\section*{Flexoelectric mode coupling and modulated antipolar order}

\subsection*{Statement}

In a cubic centrosymmetric crystal, let a transverse polarisation $P(x,t)$ and a transverse displacement $u(x,t)$ both point along $[010]$ and vary along $[100]$. To second order the free energy per volume is
\begin{equation}
F=\frac{a}{2}P^2+\frac{g}{2}(\partial_xP)^2+\frac{h}{2}(\partial_x^2P)^2+\frac{c}{2}(\partial_xu)^2+f\,(\partial_xP)(\partial_xu).
\label{F}
\end{equation}
Here $c$ is the shear stiffness and $f$ the flexoelectric coupling, a voltage whose sign is fixed by the last term. The kinetic energy per volume is $\frac{1}{2}\mu\dot P^2+\frac{1}{2}\rho\dot u^2$. The premises are $c,g,h,\mu,\rho>0$, a crystal without surfaces, and no other coupled mode. Write
\begin{equation}
A(q)=a+gq^2+hq^4,\qquad \kappa=\frac{f^2}{c}-g .
\label{defs}
\end{equation}

\textbf{Dispersion.} If the parent phase is stable and $\varepsilon=\mu cq^2/(\rho A)\ll1$, which places the uncoupled acoustic branch well below the uncoupled optic branch, the transverse acoustic (TA) branch obeys
\begin{equation}
\rho\,\omega_{\rm TA}^2=cq^2-\frac{f^2q^4}{A(q)} .
\label{TA}
\end{equation}

\textbf{Effective gradient coefficient.} With the displacement relaxed, the stiffness of a polarisation wave of wave number $q\neq0$ is
\begin{equation}
D(q)=a-\kappa q^2+hq^4 ,
\label{D}
\end{equation}
so the coupling replaces $g$ by $g-f^2/c=-\kappa$.

\textbf{Order of the instabilities.} Let $a=s(T-T_0)$ with $s>0$, all other coefficients being independent of temperature. If $f^2>cg$, the parent phase on cooling first loses stability at a finite wave number $q_0$ and a temperature $T_i>T_0$:
\begin{equation}
q_0^2=\frac{\kappa}{2h},\qquad T_i-T_0=\frac{\kappa^2}{4hs}.
\label{main}
\end{equation}
If $f^2\le cg$, the first instability is the uniform, ferroelectric one at $T_0$.

\subsection*{Proof}

Insert $P=p\cos qx$ and $u=v\cos qx$ into (\ref{F}) and average over one period. The result is
\begin{equation}
\langle F\rangle=\frac14\left[A\,p^2+2fq^2\,pv+cq^2\,v^2\right].
\label{avg}
\end{equation}

\textit{Static part.} Minimising (\ref{avg}) over $v$ gives $v=-(f/c)\,p$. Substitution leaves $\langle F\rangle=\frac14(A-f^2q^2/c)\,p^2$, and the bracket is $D(q)$ of (\ref{D}). Since $cq^2>0$, the form (\ref{avg}) is positive definite exactly when $D(q)>0$. Completing the square,
\begin{equation}
D(q)=h\left(q^2-\frac{\kappa}{2h}\right)^2+a-\frac{\kappa^2}{4h}.
\label{square}
\end{equation}
For $\kappa>0$ the minimum of $D$ lies at $q_0^2=\kappa/2h$ and reaches zero at $a=\kappa^2/4h$, which is positive; with $a=s(T-T_0)$ this is (\ref{main}). For $\kappa\le0$ every term added to $a$ in (\ref{D}) is non-negative, so stability is first lost at $q=0$ and $a=0$.

\textit{Dynamic part.} The equations of motion for the two amplitudes give
\begin{equation}
(A-\mu\omega^2)(cq^2-\rho\omega^2)=f^2q^4 .
\label{sec}
\end{equation}
Let $\omega^2$ be the lower root and $\Omega^2$ the value of $\omega_{\rm TA}^2$ in (\ref{TA}). By the Rayleigh principle, a trial motion with $p=0$ shows $\omega^2\le cq^2/\rho$, hence $\mu\omega^2\le\varepsilon A$. For $\varepsilon<1$, equation (\ref{sec}) can be rearranged to
\begin{equation}
\Omega^2=\omega^2\left[1+\frac{\mu f^2q^4}{\rho A\,(A-\mu\omega^2)}\right].
\label{rearr}
\end{equation}
Stability requires $f^2q^4\le Acq^2$, so the bracket lies between 1 and $1/(1-\varepsilon)$. Therefore $(1-\varepsilon)\,\Omega^2\le\omega^2\le\Omega^2$, which proves (\ref{TA}) for $\varepsilon\ll1$.

\subsection*{Question of response}

A model antiferroelectric capacitor oxide, set up as a stand-in for PbHfO$_3$, has a cubic parent phase described by (\ref{F}). All its parameters are assumed:
\begin{itemize}
\item $c=$ 80~GPa and $f=$ 3~V;
\item $g=$ 0.1~V$^2$/GPa and $h=$ 0.0015~V$^2$\,nm$^2$/GPa;
\item $s=$ 0.00075~V$^2$/(GPa\,nm$^2$\,K) and $T_0=$ 400~K;
\item spacing of the polar layers along $[100]$: $d=$ 0.4~nm.
\end{itemize}
Between $T_0$ and $T_i$ the parent is unstable against a modulation but still stable against uniform polarisation. Call $T_i-T_0$ the window and $\lambda=2\pi/q_0$ the period. For each of the following changes, made separately from the reference state, predict the sign and the size of the effect.
\begin{enumerate}
\item The coupling $f$ rises by 2\%. What happens to the window and the period?
\item The shear stiffness $c$ rises by 5\%. What happens to them now?
\item The shear stiffness $c$ rises by 15\%. Which instability comes first?
\item The sign of $f$ is reversed. What changes?
\item The coefficient $h$ is altered until the modulation has the layer sequence $(+,+,-,-)$. In which direction and how far must $h$ move, and what does the window do?
\item The parent phase is cooled from 500~K to 450~K. What happens to its static shear stiffness at the fixed wave number $q_0$?
\end{enumerate}

\subsection*{Answer by reasoning}

The window and the period depend on $f$ and $c$ through $\kappa$, the difference between $f^2/c$ and $g$. A small relative change of $f$ or $c$ is therefore multiplied by a lever $R$:
\begin{equation}
\frac{\delta\kappa}{\kappa}\simeq R\left(2\,\frac{\delta f}{f}-\frac{\delta c}{c}\right),\qquad R=\frac{f^2}{c\,\kappa}.
\label{lever}
\end{equation}
In the model $R=$ 9.00. By (\ref{main}) the window changes relatively by $2\,\delta\kappa/\kappa$ and the period by $-\frac12\,\delta\kappa/\kappa$, to first order.

\textbf{Change 1.} Stronger coupling raises $\kappa$, so the window widens and the period shortens. The first-order estimate for the window is a rise of 72\%. Since $\kappa^2$ is a convex function of $f$ for $f,\kappa>0$, the full rise must exceed this estimate.

\textbf{Change 2.} A stiffer lattice yields less strain for a given polarisation gradient and so gains less coupling energy. The window narrows and the period grows. The first-order estimate for the window is a fall of 90\%. Because $\kappa^2$ is also convex in $c$ for $\kappa>0$, the full fall must be smaller than this.

\textbf{Change 3.} The window closes when $c$ reaches $f^2/g$, which is 90.0~GPa or 12.5\% above the reference. The proposed rise goes beyond that point, so the uniform instability comes first.

\textbf{Change 4.} The coupling enters $\kappa$ as $f^2$, so window and period stay the same. The relation $v=-(f/c)\,p$ changes sign: for a given polarisation wave, the accompanying displacement wave is inverted.

\textbf{Change 5.} On layers at $x=nd$, a wave $\cos(\pi n/2-\pi/4)$ has the signs $(+,+,-,-)$ for $n=0,1,2,3$. This is antipolar order with period $4d$, shorter than the reference period. At fixed $\kappa$ the period varies as $\sqrt h$ and the window as $1/h$. Hence $h$ must fall, by the factor $(4d/\lambda)^2$, and the window widens by the inverse factor.

\textbf{Change 6.} Minimising (\ref{avg}) over $p$ at fixed $v$ gives the static shear stiffness $c_{\rm eff}=c-f^2q^2/A$. At $q_0$ the relation $A-f^2q_0^2/c=D(q_0)=s(T-T_i)$ turns this into
\begin{equation}
c_{\rm eff}(q_0,T)=c\,\frac{s\,(T-T_i)}{A(q_0,T)} .
\label{ceff}
\end{equation}
Cooling towards $T_i$ reduces the numerator in proportion to $T-T_i$, that is, to 0.234 of its first value. The denominator falls too, so the stiffness drops to a fraction somewhat larger than this.

\subsection*{Answer by calculation}

Equations (\ref{defs}) and (\ref{main}) give the following values without the first-order approximation.

\begin{center}
\begin{tabular}{lccc}
\hline
State & $\kappa$ (V$^2$/GPa) & Period $\lambda$ (nm) & Window $T_i-T_0$ (K)\\
\hline
Reference & 0.0125 & 3.08 & 34.7\\
Change 1, larger $f$ & 0.0170 & 2.64 & 64.6\\
Change 2, larger $c$ & 0.00714 & 4.07 & 11.3\\
Change 3, still larger $c$ & negative & none & none\\
Change 4, reversed $f$ & 0.0125 & 3.08 & 34.7\\
Change 5, smaller $h$ & 0.0125 & 1.60 & 129\\
\hline
\end{tabular}
\end{center}

\textbf{Change 1.} The window rises by 85.9\%, more than the first-order estimate, and the period shortens by 14.4\%.

\textbf{Change 2.} The window falls by 67.3\%, less than the first-order estimate, and the period lengthens by 32.3\%.

\textbf{Change 3.} The first instability moves from $T_i=$ 435~K at finite wave number down to $T_0=$ 400~K at $q=0$. The onset temperature thus drops by the whole reference window.

Setting $D(q)=0$ in (\ref{D}) gives the temperature $T_0+(\kappa q^2-hq^4)/s$ below which the parent phase is unstable against a wave of wave number $q$. The figure shows this limit for the reference state and Changes 1 to 3, with $g$, $h$, $s$ and $T_0$ held at their reference values. The highest point of each curve is the first instability on cooling: it lies at finite $q$ above $T_0$ in the reference state and for Changes 1 and 2, but at $q=0$ for Change 3.

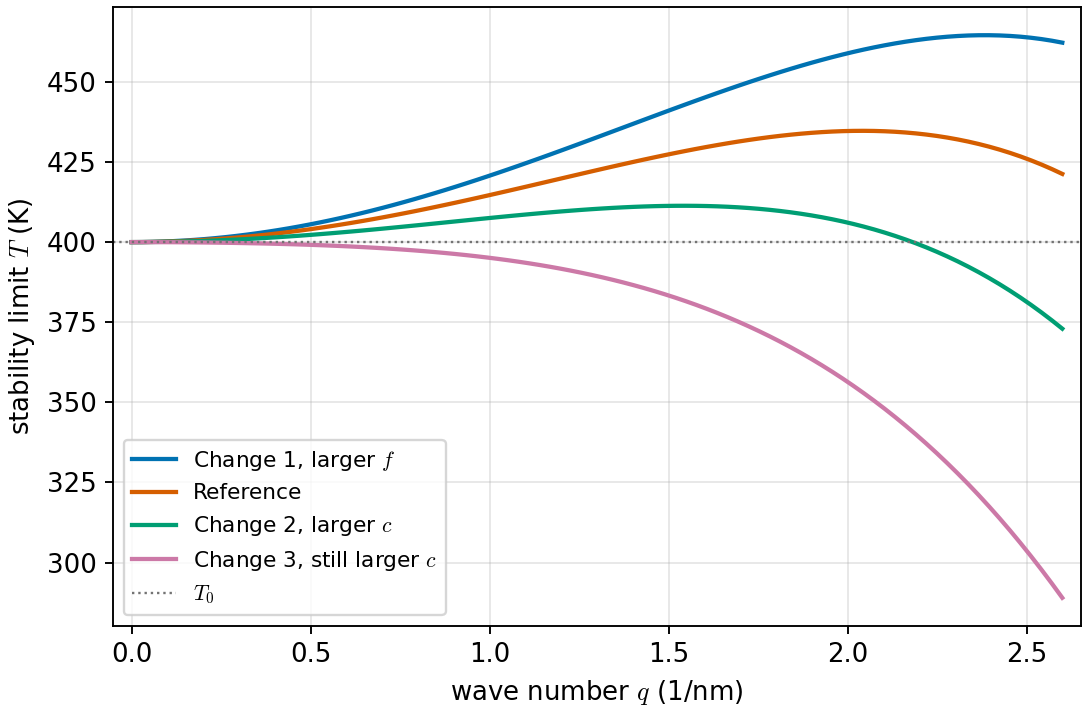

\textbf{Change 4.} The table repeats the reference values. The ratio $v/p$ goes from $-f/c$ to $+f/c$, with $f$ the original positive value.

\textbf{Change 5.} The coefficient $h$ must fall to 0.270 of its reference value. The window then grows by the factor 3.70.

\textbf{Change 6.} Both temperatures lie above $T_i$, so (\ref{ceff}) applies. The static shear stiffness at $q_0$ falls from 7.57~GPa to 1.91~GPa, a ratio of 0.252. In the limit $\varepsilon\to0$, equation (\ref{TA}) reads $\rho\,\omega_{\rm TA}^2=q^2c_{\rm eff}$, and the TA frequency at $q_0$ falls to 0.502 of its first value.